# Transit frequency with access resistances and output conductance

The transit frequency $f_T$ of a field-effect transistor follows from its short-circuit current gain. For intrinsic transconductance $g_m$, output conductance $g_{ds}$ and access resistances $R_s$ and $R_d$, the result derived here is

$$\frac{1}{2\pi f_T}=\frac{(C_{gs}+C_{gd})\,[1+g_{ds}(R_s+R_d)]+g_mC_{gd}(R_s+R_d)}{g_m}.$$

## Premises and conventions

1. Signals are small and vary as $e^{j\omega t}$. We write $s=j\omega$ and $\omega=2\pi f$.
2. The intrinsic transistor has the channel current $g_m v_{gs}+g_{ds}v_{ds}$, flowing from internal drain to internal source. The coefficients $g_m$ and $g_{ds}$ are real, positive and independent of frequency.
3. The capacitances $C_{gs}$, $C_{gd}$ and $C_{ds}$ connect the internal nodes. The first two are positive, and $C_{ds}\ge 0$. The gate carries no static current.
4. The resistances $R_g$, $R_s$ and $R_d$ lie between the internal nodes and the external gate, source and drain. $R_s$ and $R_d$ are positive, and $R_g\ge0$.
5. The body follows the internal source, so there is no body-to-source signal voltage.
6. Port 1 is gate to source and port 2 is drain to source. Port currents $I_1$ and $I_2$ count as positive into the gate and the drain.

The current gain is $h_{21}=I_2/I_1$ with the external drain shorted to the external source for signals. The transit frequency is defined by the low-frequency behaviour,

$$f_T=\lim_{f\to0} f\,|h_{21}(f)|.$$

This is the frequency at which the low-frequency law $|h_{21}|= f_T/f$, extended upward, reaches one.

Two abbreviations keep the algebra short: $C=C_{gs}+C_{gd}$ and $R_a=R_s+R_d$.

## Step 1: the intrinsic two-port

Kirchhoff's current law at the internal gate and drain, with the internal source as reference, gives

$$I_1=sC\,v_{gs}-sC_{gd}\,v_{ds},$$

$$I_2=(g_m-sC_{gd})\,v_{gs}+[g_{ds}+s(C_{gd}+C_{ds})]\,v_{ds}.$$

The coefficients are the admittance parameters $y_{11},y_{12},y_{21},y_{22}$. Their determinant is

$$D=y_{11}y_{22}-y_{12}y_{21}=sC[g_{ds}+s(C_{gd}+C_{ds})]+sC_{gd}(g_m-sC_{gd}).$$

Since $CC_{gd}-C_{gd}^2=C_{gs}C_{gd}$, collecting powers of $s$ gives

$$D=sA+s^2B,\qquad A=Cg_{ds}+g_mC_{gd},\qquad B=C_{gs}C_{gd}+CC_{ds}.$$

## Step 2: adding the resistances

For $\omega>0$ the imaginary part of $D$ is $\omega A>0$, so the admittance matrix can be inverted. The two elements needed are

$$z_{21}=-\frac{y_{21}}{D},\qquad z_{22}=\frac{y_{11}}{D}.$$

The gate resistor carries $I_1$, the drain resistor carries $I_2$, and the source resistor carries $I_1+I_2$. The external port voltages are therefore

$$V_1=v_{gs}+R_gI_1+R_s(I_1+I_2),\qquad V_2=v_{ds}+R_dI_2+R_s(I_1+I_2).$$

The second equation reads $V_2=(z_{21}+R_s)I_1+(z_{22}+R_a)I_2$. Setting $V_2=0$ and multiplying numerator and denominator by $D$ gives

$$h_{21}=-\frac{z_{21}+R_s}{z_{22}+R_a}=\frac{y_{21}-R_sD}{y_{11}+R_aD}.$$

$R_g$ appears in $V_1$ alone, and $V_1$ was not used. The gate resistance therefore drops out of $h_{21}$ at every frequency within this model.

## Step 3: first order in frequency

Inserting the admittances and $D$,

$$\frac{1}{h_{21}}=\frac{s(C+R_aA)+s^2R_aB}{g_m-s(C_{gd}+R_sA)-s^2R_sB}.$$

The numerator starts at order $s$, so the first-order term needs the denominator at $s=0$, which is $g_m$:

$$\frac1{h_{21}}=s\tau+O(s^2),\qquad \tau=\frac{C+R_aA}{g_m}.$$

Hence $|h_{21}|\to1/(\omega\tau)$ as $\omega\to0$, and the definition gives $f_T=1/(2\pi\tau)$. Writing out $A$,

$$\boxed{\frac{1}{2\pi f_T}=\tau=\frac{C(1+g_{ds}R_a)+g_mC_{gd}R_a}{g_m}}$$

which is the stated result. $C_{ds}$ enters through $B$ alone, and $B$ first appears at order $s^2$, so $C_{ds}$ does not affect $f_T$.

## Reading the three delays

The result is a sum of delays:

$$\tau=\frac{C}{g_m}+\frac{Cg_{ds}R_a}{g_m}+C_{gd}R_a.$$

Each term can be traced to the static voltages. With the output shorted, a drain current $I_d$ produces $v_{ds}=-R_aI_d$ inside the device.

- The channel equation becomes $I_d=g_mv_{gs}-g_{ds}R_aI_d$. The gate must supply $v_{gs}=I_d(1+g_{ds}R_a)/g_m$, which gives the first two terms.
- The voltage across $C_{gd}$ is $v_{gs}-v_{ds}=v_{gs}+R_aI_d$. The extra charge $C_{gd}R_aI_d$ gives the third term, which does not contain $g_m$.

**Do not substitute the external transconductance.** At low frequency the external gate voltage is $v_{gs}+R_sI_d$, so the transconductance measured at the terminals is

$$g_{m,\mathrm{ext}}=\frac{g_m}{1+g_mR_s+g_{ds}R_a}.$$

Using it in the simple formula $C/g_m$ gives a delay that differs from $\tau$ by

$$\frac{C}{g_{m,\mathrm{ext}}}-\tau=CR_s-C_{gd}R_a=C_{gs}R_s-C_{gd}R_d.$$

The two agree when $C_{gs}R_s=C_{gd}R_d$, and otherwise they do not.

**Body tied to the external source.** If premise 5 is replaced by a body at the external source potential, the body-to-source voltage is $-R_sI_d$ at leading order. With body transconductance $g_{mb}$, the channel current gains the term $-g_{mb}R_sI_d$. The required $v_{gs}$ rises by $g_{mb}R_sI_d/g_m$, and the delay becomes $\tau+Cg_{mb}R_s/g_m$.

## Where the full gain equals one

The full expression for $h_{21}$ also gives the frequency $f_u$ at which $|h_{21}|=1$. Equating the squared magnitudes of its numerator and denominator, with $x=\omega^2$, gives

$$g_m^2-bx-ax^2=0,$$

$$a=B^2(R_a^2-R_s^2),\qquad b=(C+R_aA)^2-(C_{gd}+R_sA)^2-2g_mR_sB.$$

Because $R_d>0$ and $B>0$, we have $a>0$. The product of the two roots is $-g_m^2/a<0$, so there is one positive root:

$$(2\pi f_u)^2=\frac{2g_m^2}{b+\sqrt{b^2+4ag_m^2}}.$$

This frequency depends on $C_{ds}$, whereas $f_T$ does not.

## Numerical illustration: a bulk n-channel device

Take a model of a bulk n-channel transistor with its body connected as in premise 5. All element values below are assumed and refer to the whole device.

| Element | Assumed value |
|---|---|
| $g_m$ | 30 mS |
| $g_{ds}$ | 4 mS |
| $C_{gs}$ | 12 fF |
| $C_{gd}$ | 6 fF |
| $C_{ds}$ | 4 fF |
| $R_s$ | 5 Ω |
| $R_d$ | 5 Ω |

The three delays are

| Term | Delay |
|---|---|
| $C/g_m$ | 600 fs |
| $Cg_{ds}R_a/g_m$ | 24 fs |
| $C_{gd}R_a$ | 60 fs |
| Sum $\tau$ | 684 fs |

The transit frequency of the model is therefore $f_T=1/(2\pi\tau)=$ 233 GHz. Without access resistance the same device would have $g_m/(2\pi C)=$ 265 GHz, so the access resistances lower $f_T$ by 12.3 %. Of the two added delays, the $C_{gd}R_a$ term is the larger.

The full gain of this model passes through one at $f_u=$ 263 GHz, above $f_T$. The $f_T$ quoted for the device is thus the extrapolated low-frequency value, as defined at the start.

The full gain $|h_{21}|$ is compared with the low-frequency law $f_T/f$ as a function of frequency, with all element values fixed at those in the table. The two curves nearly coincide at the low end of the plotted range, and the full gain then falls more slowly. It therefore reaches one at $f_u=$ 263 GHz, whereas the law reaches one at $f_T=$ 233 GHz.

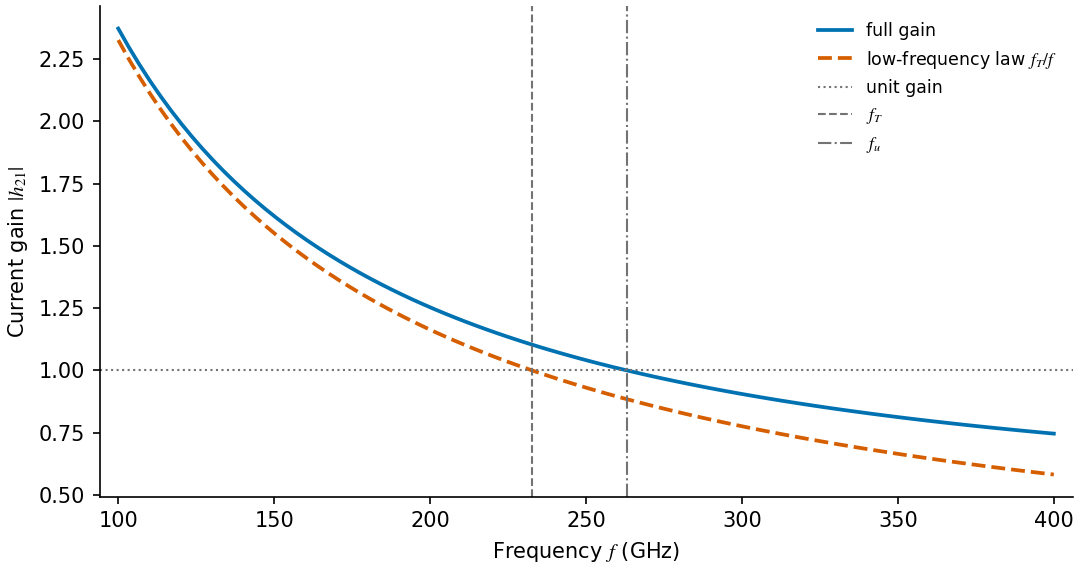

